# Current-rise limit set by common-source inductance

When a MOSFET turns on, its source current can pass through a piece of conductor that also belongs to the gate loop. The voltage induced there opposes the driver. For a linear channel with a clamped drain, and with the capacitive current in the shared conductor neglected, the current rises exponentially, and this feedback puts a ceiling on its slope, $(V_{dr}-V_{th})/L_s$, which contains neither the gate resistance nor the transconductance. The derivation below pauses at several points. Cover the lines that follow each question and answer it first.

## 1. Circuit, signs and premises

In a Kelvin-source connection the driver return has its own terminal. The inductance $L_s$ is that of the source path which the gate loop and the power loop still share.

The symbols and signs are:

- $v$ is the gate-source voltage at the chip, excluding the voltage across $L_s$.
- $i_g$ is the current into the gate.
- $I$ is the channel current, positive from drain to source.
- $i_s$ is the current that leaves the chip source through $L_s$.
- $V_{dr}$ is the driver voltage, measured from the driver return at the far end of $L_s$.

The premises are:

1. **Driver.** $V_{dr}$ is constant during the rise and exceeds the threshold voltage $V_{th}$. The total gate-loop resistance is $R_g>0$.
2. **Channel.** $I=g_m(v-V_{th})$ for $v\ge V_{th}$ and $I=0$ below, with constant $g_m>0$.
3. **Clamped drain.** The drain-source voltage at the chip keeps the constant value $V_{ds}$ while the current rises.
4. **Capacitances.** $C_{gs}$ and $C_{gd}$ are constant, and $C_{iss}=C_{gs}+C_{gd}$.
5. **Inductance.** $L_s>0$ is the one inductance in the gate loop, and no other circuit couples magnetically into that loop.
6. **Capacitive current.** In the voltage across $L_s$, the capacitive part of $i_s$ is dropped beside $I$. Section 7 restores it.

Time starts when $v$ reaches $V_{th}$, so $v(0)=V_{th}$ and $I(0)=0$. The drive in excess of threshold is

$$U=V_{dr}-V_{th}>0 .$$

## 2. What the gate current charges

**Predict:** two capacitors meet at the gate, and their far ends sit at different potentials. Why can a single capacitance describe the gate current here?

The capacitor $C_{gs}$ carries the voltage $v$, and $C_{gd}$ carries the voltage $v-V_{ds}$. The gate current supplies both:

$$i_g=C_{gs}\frac{dv}{dt}+C_{gd}\frac{d(v-V_{ds})}{dt}.$$

Premise 3 makes the derivative of $V_{ds}$ vanish. Therefore

$$i_g=C_{iss}\frac{dv}{dt}.$$

The current through $L_s$ needs separate bookkeeping. The current through $C_{gs}$ arrives at the source, while the current through $C_{gd}$ arrives at the drain. The drain-source capacitance carries no current, because its voltage is constant. Current conservation at the source node gives

$$i_s=I+C_{gs}\frac{dv}{dt}.$$

Premise 6 replaces this by $i_s=I$ in Sections 3 to 6.

## 3. The gate loop and the rate law

**Predict:** the driver voltage is divided among three parts of the gate loop. Which part responds to the slope of the power current?

Going around the loop, the driver voltage equals the sum of the voltages across the resistance, the gate-source capacitance and the shared inductance:

$$V_{dr}=R_g i_g+v+L_s\frac{di_s}{dt}.$$

The last term is the response to the current slope. Inserting $i_g=C_{iss}\,dv/dt$ and $i_s=I$ gives

$$V_{dr}-v=R_gC_{iss}\frac{dv}{dt}+L_s\frac{dI}{dt}.$$

Two derivatives appear, but the channel law ties them together. Differentiating $I=g_m(v-V_{th})$ at constant $g_m$ and $V_{th}$ gives

$$\frac{dv}{dt}=\frac{1}{g_m}\frac{dI}{dt}.$$

Substitution leaves a common factor $dI/dt$ on the right:

$$V_{dr}-v=\left(L_s+\frac{R_gC_{iss}}{g_m}\right)\frac{dI}{dt}.$$

Division by the bracket gives the rate law

$$\boxed{\frac{dI}{dt}=\frac{V_{dr}-v}{L_s+R_gC_{iss}/g_m}}.$$

The quantity $R_gC_{iss}/g_m$ has the dimension of an inductance: resistance times capacitance is a time, and a time divided by a conductance is a time multiplied by a resistance. The slow charging of the gate thus enters the rate law as an inductance added to $L_s$.

## 4. The exponential approach

**Predict:** as the current grows, $v$ grows too. Does the slope of the current rise, fall or stay constant?

The channel law gives $v=V_{th}+I/g_m$, hence

$$V_{dr}-v=U-\frac{I}{g_m}.$$

The numerator of the rate law falls as $I$ rises, so the slope falls. Multiplying numerator and denominator by $g_m$ yields

$$\frac{dI}{dt}=\frac{g_mU-I}{\tau},\qquad \tau=R_gC_{iss}+g_mL_s .$$

To solve this equation, set $y=g_mU-I$. Then $dy/dt=-dI/dt=-y/\tau$, and $y(0)=g_mU$. The solution is $y=g_mU\,e^{-t/\tau}$, so

$$\boxed{I(t)=g_mU\left(1-e^{-t/\tau}\right)}.$$

Differentiation gives the slope as a function of time:

$$\frac{dI}{dt}=\frac{g_mU}{\tau}e^{-t/\tau}.$$

The two parts of $\tau$ have distinct origins. $R_gC_{iss}$ is the charging time of the gate through its resistance. $g_mL_s$ comes from the feedback: a change of $v$ changes the channel current by $g_m$ times that change, and $L_s$ turns the rate of that change into an opposing voltage.

The formula applies while the drain remains clamped. If the clamp ends when the channel current reaches the load current $I_L$, the rise covers $0\le I\le I_L$. Completion in finite time requires $I_L<g_mU$, because the exponential approaches $g_mU$ without reaching it.

## 5. The ceiling on the slope

**Predict:** suppose you keep lowering $R_g$. Does the initial slope grow without bound?

The slope is largest at $t=0$, where

$$\left.\frac{dI}{dt}\right|_{0}=\frac{g_mU}{R_gC_{iss}+g_mL_s}=\frac{U}{L_s+R_gC_{iss}/g_m}.$$

Since $R_gC_{iss}/g_m$ is positive, the denominator exceeds $L_s$. For every time during the rise it follows that

$$\boxed{\frac{dI}{dt}<\frac{V_{dr}-V_{th}}{L_s}}.$$

Lowering $R_g$ therefore brings the initial slope closer to a finite value. The same value is approached when $g_m\to\infty$ at fixed $R_g$, $C_{iss}$, $L_s$ and $U$. No smaller ceiling would hold for all positive $R_g$ and $g_m$.

The bound has a direct reading in terms of voltage. At the threshold, the voltage $U$ is available for the resistor and the shared inductance together. A slope equal to $U/L_s$ would use all of it across $L_s$. Nothing would be left to drive current through $R_g$, yet without gate current $v$ could not change and $I$ could not rise.

Taking the reciprocal of the initial slope separates the two causes:

$$\left(\left.\frac{dI}{dt}\right|_{0}\right)^{-1}=\frac{L_s}{U}+\frac{R_gC_{iss}}{g_mU}.$$

Halving $R_g$ halves the second term and leaves the first unchanged. The initial slope then increases by a factor smaller than 2.

## 6. Consequences for rise time and loss

**Predict:** a ceiling on the slope must imply a floor under the rise time. What is that floor?

Setting $I(t_r)=I_L$ in the exponential solution gives $e^{-t_r/\tau}=1-I_L/(g_mU)$. Taking the logarithm gives

$$t_r=\tau\ln\frac{g_mU}{g_mU-I_L}.$$

Integrating the inequality $dI/dt<U/L_s$ from $0$ to $t_r$ gives $I_L<Ut_r/L_s$, or

$$t_r>\frac{L_sI_L}{U}.$$

For $g_m\to\infty$ at fixed values of the other parameters, $\ln[g_mU/(g_mU-I_L)]$ tends to zero as $I_L/(g_mU)$, while $\tau/g_m$ tends to $L_s$. Their combination tends to $L_sI_L/U$, so the floor can be approached as closely as desired.

The energy dissipated in the channel during the rise is

$$E_r=V_{ds}\int_0^{t_r}I\,dt .$$

**Predict:** can this integral be found without integrating the exponential?

The differential equation gives $I=g_mU-\tau\,dI/dt$. Integrating both sides from $0$ to $t_r$ yields

$$E_r=V_{ds}\left(g_mUt_r-\tau I_L\right).$$

A lower bound follows by using $I$ as the integration variable. Since the current rises steadily, $dt=dI/(dI/dt)$, and the ceiling makes $1/(dI/dt)$ larger than $L_s/U$:

$$E_r=V_{ds}\int_0^{I_L}\frac{I\,dI}{dI/dt}>\frac{V_{ds}L_s}{U}\int_0^{I_L}I\,dI=\frac{V_{ds}L_sI_L^2}{2U}.$$

Under premises 1 to 6, a smaller gate resistance cannot remove this part of the turn-on loss.

## 7. Restoring the capacitive current

Premise 6 removed $C_{gs}\,dv/dt$ from the current in $L_s$. Put it back and keep premises 1 to 5.

**Predict:** which current now obeys the ceiling, the channel current $I$ or the total current $i_s$?

The complete loop equation reads

$$L_s\frac{di_s}{dt}=V_{dr}-v-R_gC_{iss}\frac{dv}{dt}.$$

During the rise $v\ge V_{th}$ and $dv/dt>0$. The right side is therefore smaller than $U$, and

$$\frac{di_s}{dt}<\frac{U}{L_s}.$$

The ceiling belongs to the total source current. With premise 6 that current is $I$, and the earlier bound is recovered.

To see what happens to $I$ itself, define $w=v-V_{th}$. Inserting $i_s=g_mw+C_{gs}\,dw/dt$ gives

$$L_sC_{gs}\frac{d^2w}{dt^2}+\tau\frac{dw}{dt}+w=U .$$

A second initial value is needed. Take $dw/dt=r=U/(R_gC_{iss})$ at $t=0$, which is the value given by the gate loop when the voltage across $L_s$ is dropped before threshold. The channel slope then starts at

$$g_mr=\frac{g_mU}{R_gC_{iss}}.$$

This exceeds $U/L_s$ when $g_mL_s>R_gC_{iss}$. The channel current can thus start more steeply than the ceiling, while the total source current still obeys it: the falling capacitive current offsets the rising channel current.

The trial form $U-w\propto e^{-st}$ leads to

$$f(s)=L_sC_{gs}s^2-\tau s+1=0 .$$

At $s=1/(R_gC_{iss})$ the polynomial has the value

$$f\!\left(\frac{1}{R_gC_{iss}}\right)=\frac{L_s}{R_gC_{iss}}\left(\frac{C_{gs}}{R_gC_{iss}}-g_m\right).$$

Assume $g_mR_g>C_{gs}/C_{iss}$. The value is then negative. Since $f(0)=1$ and $f$ grows without bound for large $s$, there are two positive roots $p<q$, and $1/(R_gC_{iss})=r/U$ lies between them. The initial values fix the two amplitudes:

$$w=U-\frac{(qU-r)e^{-pt}+(r-pU)e^{-qt}}{q-p}.$$

Both amplitudes are positive, so $w$ rises at all times, as the bound on $di_s/dt$ requires.

**Predict:** by how much can the channel current run ahead of the straight line $Ut/L_s$?

At $t=0$ the source current is $C_{gs}r$. Integrating its slope bound gives

$$I(t)+C_{gs}\frac{dv}{dt}-C_{gs}r<\frac{Ut}{L_s}.$$

Because $dv/dt>0$, this implies

$$I(t)<\frac{Ut}{L_s}+C_{gs}r .$$

The lead is smaller than the initial capacitive current $C_{gs}r$. A steep start of $I$ can therefore change the rise time by a limited amount, which the example evaluates.

## 8. Numerical illustration: a model SiC MOSFET

Consider a model SiC MOSFET in a Kelvin-source package with a shared inductance of 0.5 nH. The driver supplies 18 V through a total gate resistance of 3 Ω. The load current is 50 A and the clamped drain-source voltage is 800 V.

The device parameters are assumed: $g_m$ = 20 A/V, $V_{th}$ = 4 V, $C_{gs}$ = 1.9 nF and $C_{gd}$ = 0.1 nF. The results belong to this model device.

**Predict:** before reading on, compare $R_gC_{iss}$ with $g_mL_s$. Which contributes more to the time constant?

The input capacitance is 2 nF and the excess drive is $U$ = 14 V. The gate-charging part of the time constant is 6 ns, and the feedback part is 10 ns. The feedback part is larger, and the sum is $\tau$ = 16 ns.

With premise 6, the formulas give:

| Quantity | Value |
|---|---|
| Slope ceiling $U/L_s$ | 28 A/ns |
| Initial slope | 17.5 A/ns |
| Slope at the load current | 14.4 A/ns |
| Rise time $t_r$ | 3.15 ns |
| Floor $L_sI_L/U$ under the rise time | 1.79 ns |
| Channel energy $E_r$ | 65.0 µJ |
| Floor under the channel energy | 35.7 µJ |

The voltage balance at threshold checks the initial slope. The shared inductance takes 8.75 V and the gate resistance takes 5.25 V, which together make up $U$. Halving the gate resistance would multiply the initial slope by 1.23.

With the shared inductance, the initial slope levels off below the ceiling $U/L_s$ as $R_g$ is lowered, whereas with gate charging alone it would keep growing as $1/R_g$. Both slopes are plotted against $R_g$ under premise 6, with $U$ = 14 V, $g_m$ = 20 A/V and $C_{iss}$ = 2 nF held fixed, and with $L_s$ = 0.5 nH for the shared inductance. The ceiling and the gate-charging line cross at $R_g=g_mL_s/C_{iss}$ = 5.0 Ω, where the initial slope is half the ceiling.

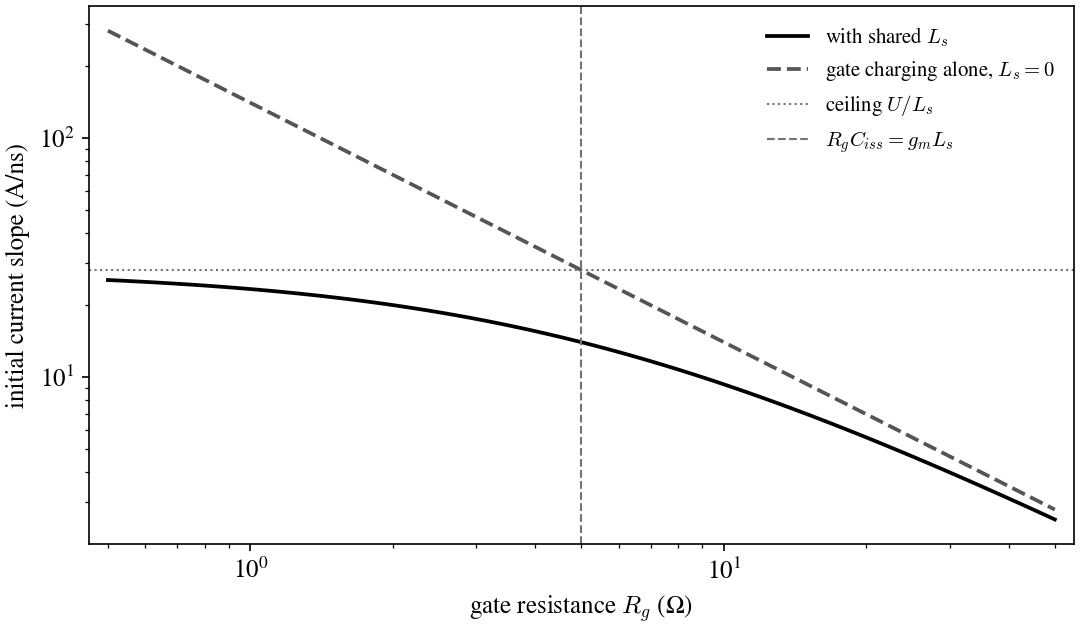

Now restore the capacitive current. The condition of Section 7 is met, since $g_mR_g$ = 60 exceeds $C_{gs}/C_{iss}$ = 0.950. The channel slope starts at 46.7 A/ns, above the ceiling that applies to the source current. The initial capacitive current, which limits the lead of the channel current, is 4.43 A. Solving $g_mw(t)=I_L$ with the complete solution gives a rise time of 3.04 ns, shorter than the value in the table by 3.5 percent.

For this model device, the shared 0.5 nH thus limits the slope of the source current to less than 28 A/ns, whatever the gate resistance.